## Appendix: Four-level model of the shear-strain tilt of the hole g-tensor

**Model.** Take one orbital state of a quantum well grown along $z$, carrying the quartet $|m\rangle$ of angular momentum $J=3/2$. The axes are cubic axes and hole energies count positive. Light holes ($m=\pm1/2$) lie $\Delta>0$ above heavy holes ($m=\pm3/2$). A uniform shear $\varepsilon_{xz}$ (tensor component, half the engineering shear) enters through the deformation potential $d$ as $s=d\,\varepsilon_{xz}$:

$$H=-\frac{\Delta}{2}\left(J_z^2-\frac54\right)+\frac{s}{\sqrt3}\,(J_xJ_z+J_zJ_x)+2\kappa\mu_B\,\mathbf B\cdot\mathbf J .$$

The Zeeman term is taken as isotropic, with $\kappa\neq0$, and is treated to first order, with $|\kappa|\mu_BB\ll\Delta$ and, for fields in or near the plane of minimum splitting defined below, also $|\kappa|\mu_BB\ll|s|$. The strain is kept to all orders.

**Doublet.** At $B=0$, in the order $m=3/2,\,1/2,\,-1/2,\,-3/2$,

$$H=\begin{pmatrix}-\Delta/2&s&0&0\\ s&\Delta/2&0&0\\ 0&0&\Delta/2&-s\\ 0&0&-s&-\Delta/2\end{pmatrix}.$$

Define $E=\sqrt{\Delta^2+4s^2}$, $C=\cos\varphi=\Delta/E$ and $S=\sin\varphi=2s/E$. The lower doublet, at $-E/2$, is

$$|\pm\rangle=\cos\frac\varphi2\,|\pm\tfrac32\rangle\mp\sin\frac\varphi2\,|\pm\tfrac12\rangle .$$

Projecting the Zeeman term onto it gives $\tfrac12\mu_B\sum_{ij}\sigma_ig_{ij}B_j$, with Pauli matrices $\sigma_i$ in the basis $|+\rangle,|-\rangle$ and

$$g=2\kappa\begin{pmatrix}C-1&0&0\\0&C-1&0\\-\sqrt3\,S&0&2+C\end{pmatrix}.\tag{1}$$

**Principal axes.** The splitting is $\mu_B\sqrt{\mathbf B\cdot G\,\mathbf B}$, where $G=g^{\mathsf T}g$ is independent of the doublet basis. The $y$ axis is principal, with $g_y=2|\kappa|(1-C)$. In the $xz$ plane,

$$G_{zz}-G_{xx}=12\kappa^2C(2+C),\qquad G_{xz}=-4\sqrt3\,\kappa^2S(2+C),$$

and the principal g-factors are

$$g_\pm=|\kappa|\left[\sqrt{9+3S^2}\pm(2+C)\right].$$

The largest of the three, $g_+$, belongs to the direction $(\sin\beta,0,\cos\beta)$, where $|\beta|<\pi/4$ and $\tan2\beta=2G_{xz}/(G_{zz}-G_{xx})$. Hence

$$\beta=-\frac12\arctan\frac{4d\,\varepsilon_{xz}}{\sqrt3\,\Delta}.\tag{2}$$

The plane of minimum splitting, defined as the plane of the other two principal axes, is tilted about $y$ by the same angle. Since $\kappa$ multiplies all of Eq. (1), it cancels from $\beta$ at every strain.

**Comparison with the general statement.** For $|s|\ll\Delta$, first-order perturbation theory adds $\mp(s/\Delta)|\pm\tfrac12\rangle$ to $|\pm\tfrac32\rangle$. The nonzero elements of $g$ are then $g_{zz}=6\kappa$ and $g_{zx}=-4\sqrt3\,\kappa s/\Delta$. To this order the splitting vanishes on the plane $g_{zx}B_x+g_{zz}B_z=0$, so

$$|g_{zx}|\simeq\frac{4\sqrt3\,|\kappa d\,\varepsilon_{xz}|}{\Delta},\qquad|\beta|\simeq\frac{2|d\,\varepsilon_{xz}|}{\sqrt3\,\Delta}.\tag{3}$$

Expanding Eqs. (1) and (2) reproduces these expressions, multiplied by $1-2(s/\Delta)^2+\dots$ and $1-\tfrac{16}{9}(s/\Delta)^2+\dots$, respectively.

**Numbers.** Model a Ge well with $\Delta$ = 50 meV and the assumed parameters $\kappa$ = 3.4 and $d$ = −6 eV; the results are those of this model.

The tilt $|\beta|$ of Eq. (2), plotted against $\varepsilon_{xz}$ for $\Delta$ = 50 meV and $d$ = −6 eV, follows the straight line of Eq. (3) at small strain and then bends toward the limit $\pi/4$; neither curve depends on $\kappa$. The crossover is set by $4|s|=\sqrt3\,\Delta$, or $\varepsilon_{xz}$ = 0.0036, where the tilt has reached half its limit and Eq. (3) overestimates it by 27%.

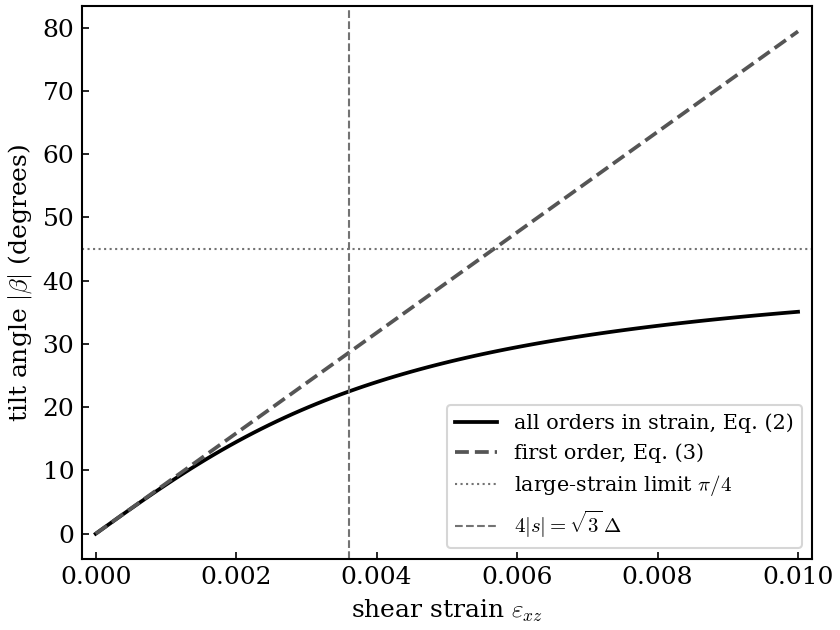

| $\varepsilon_{xz}$ | $\lvert g_{zx}\rvert$, Eq. (1) | $\lvert g_{zx}\rvert$, Eq. (3) | $\lvert\beta\rvert$, Eq. (2) | $\lvert\beta\rvert$, Eq. (3) |
|---|---|---|---|---|
| 0.0001 | 0.2826 | 0.2827 | 0.7937° | 0.7939° |
| 0.001 | 2.749 | 2.827 | 7.745° | 7.939° |
| 0.005 | 9.048 | 14.13 | 27.09° | 39.70° |

At $\varepsilon_{xz}$ = 0.0001, where $s$ = −0.600 meV, Eq. (3) overestimates $|g_{zx}|$ by a fraction 2.9 × 10⁻⁴ and the tilt by 2.6 × 10⁻⁴. The largest principal value is $g_+$ = 20.4. A field along $x$ sees the g-factor $\sqrt{G_{xx}}$ = 0.283. Turning it by 0.794° into the tilted plane, along $(\cos\beta,0,-\sin\beta)$, lowers the g-factor to $g_-$ = 0.00196.